Muon spins precess in random local fields, with no external field applied. In the strong-collision model, each field component has a Gaussian spread $\Delta$, in angular frequency, and the whole field is redrawn at random moments with mean rate $\nu$. At late times the polarization falls as $e^{-\lambda t}$.

To find $\lambda$, let $g(x)$ be the mean polarization kept in a fixed field after time $x=\Delta t$, and let $r=\nu/\Delta$. An exponential decay must reproduce itself from one renewal to the next, which requires

$$r\int_0^\infty g(x)\,e^{-ux}\,dx=1,\qquad u=r-\lambda/\Delta .$$

The positive root $u_*$ looks like a mere algebraic device, but its distance below the line $u=r$ is the decay rate.

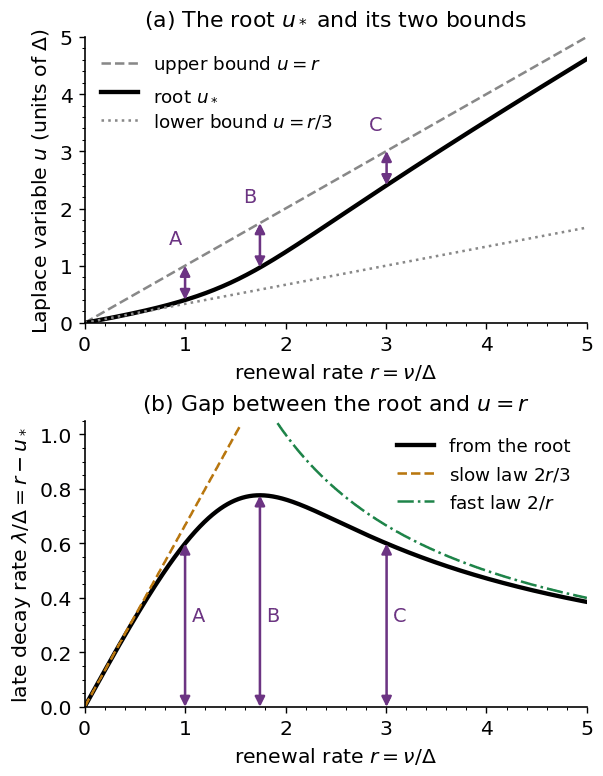

Follow the purple arrows in (a). Each spans the gap from the black root curve up to the dashed line; in (b) the same arrow stands on the axis, and its tip traces $\lambda/\Delta$.

The slope of the root curve now has a meaning. From A to B, $u_*$ climbs by about 0.6 while $r$ advances by 0.75, so the gap widens. From B to C, $u_*$ climbs by about 1.4 while $r$ advances by only 1.25, so the gap closes. At B the black curve runs parallel to the dashed line: there $du_*/dr=1$, and the decay is fastest.

The two sides differ physically. When renewal is slow, the spin component across the local field dephases before the field changes, and each new field destroys more polarization; extra renewals speed the decay. When renewal is fast, it interrupts precession before much polarization is lost, and extra renewals protect the spin. This is motional narrowing.

Arrows A and C are equally long. Read their common height in (b): a late decay rate of that size, with $\Delta$ known, is compatible with two renewal rates, one about three times the other.